Silicon gate etch with pulsed bias: mean rate against pulse frequency

PROBLEM

I etch a model silicon gate film in a chlorine-based plasma. The source runs continuously and the wafer bias is a square wave of frequency f = 1000 Hz, on for a fraction d = 0.25 of each period T = 1/f. The film is L = 60 nm thick. I want:

(a) the mean etch rate and the time to remove the film;
(b) the slow-pulsing and fast-pulsing limits, and where this frequency lies between them;
(c) the rates at 1, 10 and 100 Hz, and the frequency that gives half of the rise between the limits;
(d) the continuous process that has the same mean rate as fast pulsing.

The surface parameters are assumed, so the results belong to the model:

site density σ = 10¹⁵ cm⁻²
neutral chlorine flux Γn = 2 × 10¹⁷ cm⁻² s⁻¹
sticking probability on an empty site S = 0.2
ion flux Γi = 2 × 10¹⁶ cm⁻² s⁻¹
sites cleared per ion on a fully covered surface, bias on, Y = 5
depth removed when one full coverage is cleared δ = 0.1 nm

Premises: the fluxes stay constant through the period. Chlorine sticks to empty sites. Ions clear covered sites in proportion to the coverage θ while the bias is on, and clear none while it is off. Silicon leaves by this clearing and by no other path.

SOLUTION

1. Rate constants

Dividing the fluxes by the site density gives

a = SΓn/σ = 40.0 s⁻¹ (chlorination)
b = YΓi/σ = 100 s⁻¹ (clearing, bias on)

The coverage then obeys

bias on: dθ/dt = a(1 − θ) − bθ
bias off: dθ/dt = a(1 − θ)

I write r for the time average of the clearing rate, which is bθ with bias on and zero with bias off. The mean etch rate is R = δr.

2. Periodic coverage

I work with the empty fraction u = 1 − θ. Let u₀ be its value when the bias turns on and u₁ its value when the bias turns off. With bias on, u relaxes toward b/(a + b) at the rate a + b. With bias off, it decays at the rate a. I define

p = (a + b)d = 35.0 s⁻¹
q = a(1 − d) = 30.0 s⁻¹
x = exp(−pT), y = exp(−qT)

The two phases give

u₁ = b/(a + b) + [u₀ − b/(a + b)]x
u₀ = y u₁

Solving this pair,

u₁ = [b/(a + b)] (1 − x)/(1 − xy)
u₀ = y u₁

A deviation from this cycle shrinks by the factor xy = exp[−(a + db)T] per period, because p + q = a + db. Any starting coverage therefore approaches the cycle, with time constant 1/(a + db) = 15.4 ms.

3. Mean rate

With t counted from the moment the bias turns on, the coverage in the on phase is

θ(t) = a/(a + b) + [b/(a + b) − u₀] exp[−(a + b)t]

The bracket simplifies to [b/(a + b)](1 − y)/(1 − xy). Integrating bθ from 0 to dT and dividing by T gives

r = d a b/(a + b) + [b/(a + b)]² f G
G = (1 − x)(1 − y)/(1 − xy)

The first term is what the on phase would give if it sat at its steady coverage throughout. The second is the contribution of the chlorine stored while the bias is off.

4. The two limits

Slow pulsing, f → 0 at fixed d: G → 1, so fG → 0 and

r_slow = d a b/(a + b) = 7.14 s⁻¹

Fast pulsing, f → ∞: fG → pq/(p + q), and the two terms combine to

r_fast = d a b/(a + db) = 15.4 s⁻¹

Their ratio is (a + b)/(a + db) = 2.15.

To see that the rate rises steadily between them, I rewrite

fG = 2/[T coth(pT/2) + T coth(qT/2)]

The derivative of z coth z is (sinh 2z − 2z)/(2 sinh² z), which is positive for z > 0. Both terms in the denominator therefore grow with T, so r falls with T and rises with f.

5. Part (a): the rate at 1000 Hz

The exponents are pT = 0.0350 and qT = 0.0300, which give G = 0.0162. Then

r = 15.4 s⁻¹
R = δr = 0.1 nm × 15.4 s⁻¹ = 1.54 nm/s

Counting from a moment when the bias turns on in the periodic state, the film takes

L/R = 60 nm / (1.54 nm/s) = 39.0 s

to within one period.

6. Part (b): position between the limits

In etch rate the limits are

R_slow = δ r_slow = 0.714 nm/s
R_fast = δ r_fast = 1.54 nm/s

For the distance from the fast limit I expand z coth z = 1 + z²/3 + … in the formula for fG. To leading order in T,

r_fast − r = [b/(a + b)]² p²q²T²/[12(p + q)] = 7.21 × 10⁻⁴ s⁻¹

This is a fraction 4.7 × 10⁻⁵ of r_fast, so at this frequency I can use the fast formula. The coverage swings by [b/(a + b)]G = 0.0115 within a period.

7. Part (c): lower frequencies

The full formula of step 3 gives

f (Hz) | r (s⁻¹) | R (nm/s)
1 | 7.65 | 0.765
10 | 11.9 | 1.19
100 | 15.3 | 1.53

Half of the rise is reached when

fG = pq/[2(p + q)]

The left side increases with f, so there is one root. Solving numerically, I get f = 8.45 Hz. There r = (r_slow + r_fast)/2 = 11.3 s⁻¹.

The mean etch rate R is plotted against the pulse frequency f, with the duty fraction d = 0.25 and the fluxes held fixed. It climbs from R_slow to R_fast, with most of the rise between 1 and 100 Hz, and is nearly flat on either side.

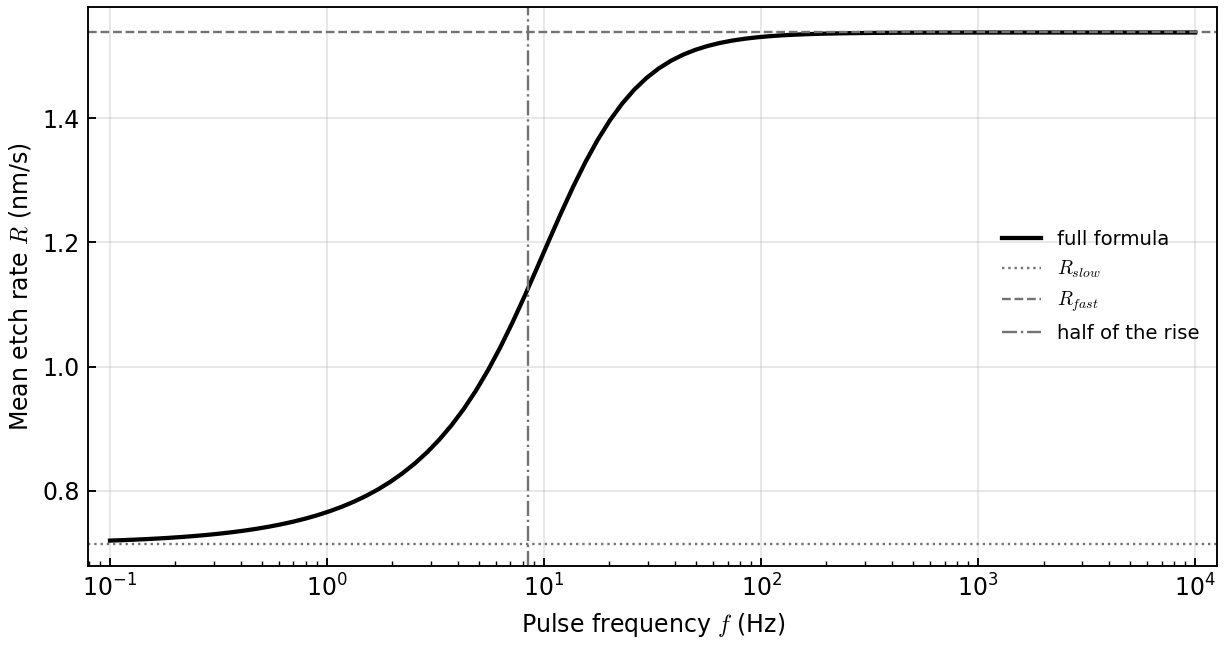

8. Part (d): the equivalent continuous process

Under continuous bias the steady coverage is a/(a + b) and the clearing rate is ab/(a + b). Replacing b by db turns this into

a(db)/(a + db) = r_fast

Fast pulsing therefore has the mean rate of a continuous process with the same neutral flux and the ion flux dΓi. Its neutral-to-ion flux ratio is higher by 1/d:

Γn/Γi = 10.0 under continuous bias at the full ion flux
Γn/(dΓi) = 40.0 in the equivalent process

The corresponding steady coverage rises from a/(a + b) = 0.286 to a/(a + db) = 0.615.

RESULT

At 1000 Hz the model film etches at 1.54 nm/s and clears in 39.0 s. With the same duty fraction, the slow-pulsing rate would require L/R_slow = 84.0 s.